Limiting potential and thermodynamic overpotential, with hydrogen evolution at a model MoS₂ edge

Student: At standard hydrogen pressure, the reaction 2H⁺ + 2e⁻ → H₂ has zero free energy change at 0 V against a reversible hydrogen electrode. Any slightly negative potential makes it downhill. Why should an MoS₂ edge ask for more than that?

Lecturer: Because the reaction passes through an intermediate, a hydrogen atom bound to the edge. The total is a sum of two step energies, and a sum can be negative while one of its terms is positive. The limiting potential is the potential beyond which no term is positive or zero. The thermodynamic overpotential is its distance from the equilibrium potential.

Student: Then I want the premises first, so that I can see where each one enters.

Lecturer: There are four.

P1. The path is a chain of n steps. Each step transfers one electron, and all transfers go in the same direction. After the last step the surface is back in its initial state.

P2. Temperature T, gas pressures and activities in the electrolyte are fixed. The electrolyte carries no voltage drop.

P3. The electrode potential U acts on the energy of the electrons in the electrode. The free energies of all other species, adsorbed ones included, do not depend on U.

P4. A step is called downhill if its free energy change is negative. Barriers between the states do not enter.

As conventions, e is the positive elementary charge, k is the Boltzmann constant, and energies are counted per single event. ΔGᵢ without an argument is the free energy change of step i at U = 0, and ΔGᵢ(U) is its value at potential U.

Student: Zero on which scale?

Lecturer: On the scale of a chosen reference electrode. A voltmeter compares the electrochemical potentials of electrons in two metals, so U is defined by

μ(e⁻, electrode) = μ(e⁻, reference) − eU.   (1)

The minus sign comes from the negative charge of the electron: a more positive electrode holds its electrons at lower energy.

Student: Start with oxidation, then. What does (1) do to a step?

Lecturer: An oxidation step delivers one electron to the electrode, so μ(e⁻, electrode) stands on the product side. By P3 nothing else in the step depends on U. Therefore

ΔGᵢ(U) = ΔGᵢ − eU   (oxidation).   (2)

Each step is lowered by the same amount eU, because each step releases one electron.

Student: And where does the equilibrium potential come in? The steps know nothing about it individually.

Lecturer: It enters through the sum. Add (2) over all steps:

Σ ΔGᵢ(U) = Σ ΔGᵢ − neU.

Every intermediate is the product of one step and the reactant of the next, so its free energy cancels. The surface itself cancels because it returns to its initial state. What remains is the free energy change of the overall reaction. The equilibrium potential U_eq is defined as the potential at which that change is zero, hence

Σ ΔGᵢ = neU_eq   (oxidation).   (3)

Divide by n, and eU_eq is the arithmetic mean of the step energies at U = 0. The mean is fixed by the overall reaction, whatever surface carries it.

Student: So the surface can redistribute the step energies but cannot change their mean. Now the limiting potential.

Lecturer: By (2), step i is downhill exactly when U > ΔGᵢ/e. All steps are downhill when U exceeds every one of the n numbers ΔGᵢ/e. A number exceeds every member of a finite list if and only if it exceeds the largest member. Thus all steps are downhill if and only if

U > U_L, with U_L = max(ΔGᵢ)/e   (oxidation).   (4)

At U = U_L itself, the step with the largest ΔGᵢ is level: its free energy change is zero. That step is called the potential-determining step.

Student: You have shown that U_L is a maximum and eU_eq is a mean. I suppose the overpotential is the difference, but could it come out negative for a clever surface?

Lecturer: No, and the proof also tells us when it vanishes. Write M = max(ΔGᵢ). Define η = U_L − U_eq for an oxidation. With (3) and (4),

eη = M − (1/n) Σ ΔGᵢ.

Since M is the same in every term, M = (1/n) Σ M, and so

eη = (1/n) Σ (M − ΔGᵢ).   (5)

Every bracket is zero or positive, because M is the maximum. Hence η ≥ 0. If η = 0, a sum of non-negative terms is zero, which forces each term to be zero, so ΔGᵢ = M for all i. Conversely, if all ΔGᵢ are equal, every bracket vanishes. So η = 0 if and only if all step energies are equal, and then each of them is eU_eq.

Student: Fine, but "not all equal" is vague. If I know the spread between the largest and the smallest step, can I say more?

Lecturer: Formula (5) gives bounds. Let m = min(ΔGᵢ), D = M − m, and n ≥ 2. The brackets in (5) lie between 0 and D. At least one bracket is 0, from the largest step, and at least one is D, from a smallest step when D > 0. The other n − 2 brackets contribute between 0 and (n − 2)D. Therefore

D/n ≤ eη ≤ (n − 1)D/n.   (6)

For D = 0 both sides are zero, so (6) holds there too. For n = 2 the two bounds coincide, and

eη = D/2   (two steps).   (7)

With two steps, half the spread is the whole answer.

Student: Hydrogen evolution is a reduction. Do I simply put a minus sign in front of everything?

Lecturer: Let us do it from (1) again, since a careless minus sign turns a maximum into a minimum. A reduction step takes one electron from the electrode, so μ(e⁻, electrode) stands on the reactant side and is subtracted. This gives

ΔGᵢ(U) = ΔGᵢ + eU   (reduction).   (8)

The sum over the closed path vanishes at U_eq, so

Σ ΔGᵢ = −neU_eq   (reduction).   (9)

Step i is downhill exactly when U < −ΔGᵢ/e. All steps are downhill if and only if U lies below the smallest of the numbers −ΔGᵢ/e. The smallest of these belongs to the largest ΔGᵢ, so the condition is

U < U_L, with U_L = −max(ΔGᵢ)/e   (reduction).   (10)

The potential now has to go below U_eq, so the overpotential, counted as a non-negative quantity, is η = U_eq − U_L. Inserting (9) and (10),

eη = max(ΔGᵢ) − (1/n) Σ ΔGᵢ.

This is the expression that led to (5). Non-negativity, the equality condition, and the bounds (6) and (7) carry over unchanged.

Student: Here is my objection. Take an oxidation path and run it backwards. It is the same set of states. Surely the limiting potential is the same too?

Lecturer: Test it. Let the oxidation steps have energies aᵢ at U = 0. The reversed steps have energies −aᵢ. By (10) the reduction has

U_L(reduction) = −max(−aᵢ)/e = min(aᵢ)/e,

while the oxidation has U_L = max(aᵢ)/e. The mean lies between minimum and maximum, so

U_L(reduction) ≤ U_eq ≤ U_L(oxidation).   (11)

The two limiting potentials agree if and only if all aᵢ are equal. Otherwise there is an interval between them in which neither direction has all its steps downhill.

Student: Then the two overpotentials are different as well?

Lecturer: In general they may be. One is the distance from the mean to the maximum, the other the distance from the mean to the minimum. For n = 2 the mean is the midpoint, so the two distances are equal. In a two-step path, hydrogen evolution and hydrogen oxidation have the same η.

Student: Suppose a step transfers two electrons at once, or none. Does the maximum survive?

Lecturer: P1 excludes those cases, and the derivation shows what would change. If an oxidation step releases z electrons, (2) becomes ΔG(U) = ΔG − zeU, and for z ≥ 1 the step is downhill when U > ΔG/(ze). One then compares ΔG/z, not ΔG. If z = 0, the step energy does not contain U, and no potential can change its sign. So the plain maximum rests on one electron per step.

Student: Now the edge. What exactly are you modelling?

Lecturer: A row of identical, independent sites at an MoS₂ edge. Each site is either empty, written σ, or holds one hydrogen atom, written σH. The path is

A:  σ + H⁺ + e⁻ → σH
B:  σH + H⁺ + e⁻ → σ + H₂

Each step consumes one electron, and the site ends empty as it began, so P1 holds with n = 2.

Student: A first-principles calculation gives energies of slabs and molecules. Where do you get the free energy of a solvated proton and an electron in the electrode?

Lecturer: The reference electrode supplies their sum. Choose the reversible hydrogen electrode, RHE: hydrogen gas at standard pressure p° in equilibrium with the same electrolyte at the same temperature. Equilibrium of H⁺ + e⁻ ⇌ ½H₂ at that electrode means

μ(H⁺) + μ(e⁻, reference) = ½μ°,

where μ° is the chemical potential of H₂ at p°. By P2 the proton has the same electrochemical potential in front of both electrodes. Adding −eU from (1) gives

μ(H⁺) + μ(e⁻, electrode) = ½μ° − eU.   (12)

The proton and the electron need not be computed separately, because each of our steps consumes them as a pair.

Student: And the adsorbed hydrogen?

Lecturer: Let G(σ) and G(σH) be the free energies of an empty and an occupied site, without the entropy of distributing atoms over different sites. Define the adsorption free energy

g = G(σH) − G(σ) − ½μ°.   (13)

Split it as g = ΔE + ΔG_th. Here ΔE is the difference of the electronic energies, and ΔG_th collects the differences in zero-point and thermal contributions. With (12), step A has

ΔG_A(U) = G(σH) − G(σ) − (½μ° − eU) = g + eU.   (14)

Student: Then step B must be −g + eU, since the two have to add up to zero at U = 0.

Lecturer: They do if the product gas is at p°. Let it be at a pressure p, and treat it as an ideal gas. Per molecule, dμ = (kT/p) dp at fixed T. Integrating from p° to p,

μ(H₂) = μ° + w, with w = kT ln(p/p°).

Step B then has

ΔG_B(U) = G(σ) + μ° + w − G(σH) − (½μ° − eU).

From (13), G(σ) − G(σH) = −g − ½μ°. The three terms in μ° cancel, leaving

ΔG_B(U) = w − g + eU.   (15)

At U = 0 the sum of the two steps is w, in which g has cancelled. Equation (9) with n = 2 gives

U_eq = −w/(2e).   (16)

For p = p° this is zero, as you said at the start.

Student: And the limiting potential is minus the larger of g and w − g, divided by e. Can we get rid of the case distinction?

Lecturer: In the overpotential we can. The spread of the two step energies is D = |g − (w − g)| = |2g − w|. By (7),

η = |g − w/2|/e.   (17)

Since U_L = U_eq − η, we also have

U_L = −(w/2 + |g − w/2|)/e = −max(g, w − g)/e.   (18)

If g > w/2, adsorption is the potential-determining step: hydrogen binds too weakly. If g < w/2, step B takes that role: hydrogen binds too strongly. At g = w/2 both steps are equal and η is zero.

Student: So at standard pressure the ideal is g = 0. But I see something odd. If g is larger than w/2 and I raise the pressure a little, η falls. I have made the catalyst better by squeezing the product?

Lecturer: Look at (18) before you conclude that. While w ≤ 2g, U_L equals −g/e and does not contain the pressure. What moves is U_eq, which falls as p rises. The overpotential shrinks because its starting line has moved towards U_L, while the potential you must apply for two downhill steps stays the same.

Student: That makes me suspicious of η as a property of the surface.

Lecturer: It depends on the surface through g and on the conditions through w. A comparison of surfaces by η therefore needs the same T and p. At the same T and p, U_eq is common to them, and ranking by η is the same as ranking by U_L.

Student: What about pH? On your scale it never appeared.

Lecturer: It is contained in the reference electrode. The standard hydrogen electrode, SHE, has unit proton activity. Leave out any junction potential between the two solutions. The proton at activity a has a chemical potential shifted by kT ln a = −kT ln(10) · pH. The equilibrium H⁺ + e⁻ ⇌ ½H₂ at fixed gas pressure keeps the sum of proton and electron terms constant, so the electron in the RHE lies higher by kT ln(10) · pH than in the SHE. By (1) its potential is lower:

U(SHE) = U(RHE) − (kT ln(10)/e) · pH.   (19)

U_L and U_eq shift by the same amount, so their difference η does not depend on the choice of scale.

Student: One more protest. Between U_eq and U_L the overall reaction is already downhill. Are you telling me that no hydrogen comes off there?

Lecturer: That does not follow from the premises. They contain no rate law, so they predict neither a current nor its absence. What they do give is the occupation of the sites. Let exchange through step A be in equilibrium. An empty site has statistical weight 1 and an occupied one has weight exp(−ΔG_A(U)/kT), so the ratio of occupied to empty sites is

r(U) = exp(−ΔG_A(U)/kT).

At U_eq, (14) and (16) give ΔG_A(U_eq) = g − w/2, hence

r(U_eq) = exp(−(g − w/2)/kT).   (20)

Student: But step B also fills and empties sites. Which of them decides?

Lecturer: At U_eq they agree. Equilibrium of step B requires r = exp(+ΔG_B(U)/kT), because B turns an occupied site into an empty one. At U_eq the two step energies add up to zero, so ΔG_B(U_eq) = −ΔG_A(U_eq), and the same ratio results. By (17) and (20), |ln r(U_eq)| = eη/kT. So η measures how far the equilibrium occupation is from half filling: η = 0 means r = 1.

Student: Now put numbers in, and tell me which of them are made up.

Lecturer: The conditions are T = 300 K, hydrogen at p = 500 kPa with p° = 100 kPa, and pH 1. For the model edge I assume ΔE = −0.15 eV and ΔG_th = 0.25 eV. The results below therefore belong to this model edge.

First, the adsorption free energy is g = ΔE + ΔG_th = 0.100 eV, and the pressure term is w = kT ln(p/p°) = 0.0416 eV.

At U = 0 against RHE the steps are

ΔG_A = g = 0.100 eV
ΔG_B = w − g = −0.0584 eV

Student: A is the larger one, so adsorption determines the potential.

Lecturer: Yes. From (16), (18) and (17),

U_eq = −0.0208 V against RHE
U_L = −0.100 V against RHE
η = 0.0792 V

The plot below shows the potentials at which steps A and B are level, as functions of g, with T = 300 K and p = 500 kPa held fixed. Both steps are downhill only below both lines, so U_L is the lower line at each g. The lines cross on U_eq at g = w/2, where η vanishes; at the model edge the line of step A is the lower one, and its distance from U_eq is η.

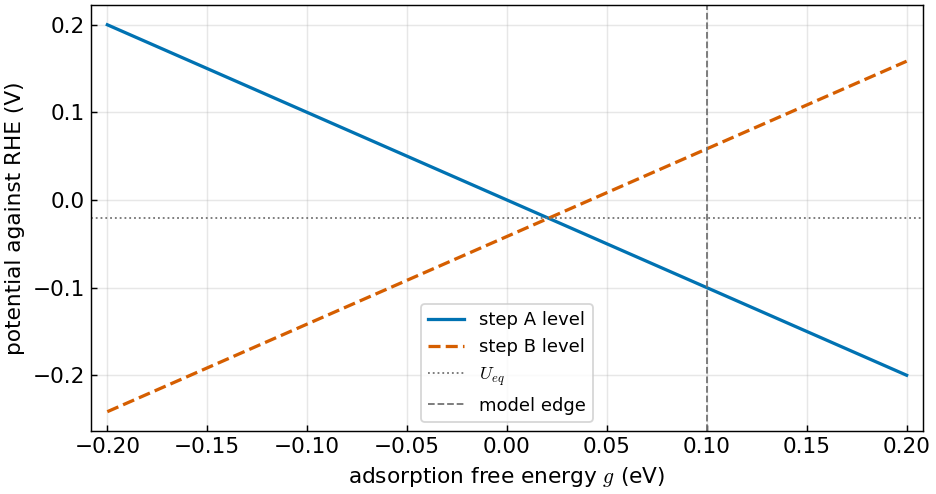

Student: Let me check by going back to the steps. At U_eq, I add eU_eq to both and get 0.0792 eV for A and −0.0792 eV for B. They cancel, as they should, and A is still uphill by eη.

Lecturer: And at U_L?

Student: Step A is level, and step B is at −0.158 eV. Any potential below U_L makes both negative.

Lecturer: On the SHE scale, (19) lowers both potentials by 0.0595 V. The limiting potential becomes −0.160 V and the equilibrium potential −0.0803 V. Their difference is again η.

Student: And the occupation at equilibrium?

Lecturer: Equation (20) gives r = 0.0467, so a fraction r/(1 + r) = 0.0446 of the edge sites holds hydrogen at U_eq. If step A alone is kept in equilibrium while the potential is lowered to U_L, its step energy vanishes, r becomes 1, and half of the sites are occupied. For this model edge, the thermodynamic overpotential of 0.0792 V is the shift from U_eq that makes the empty and the occupied site equally favourable.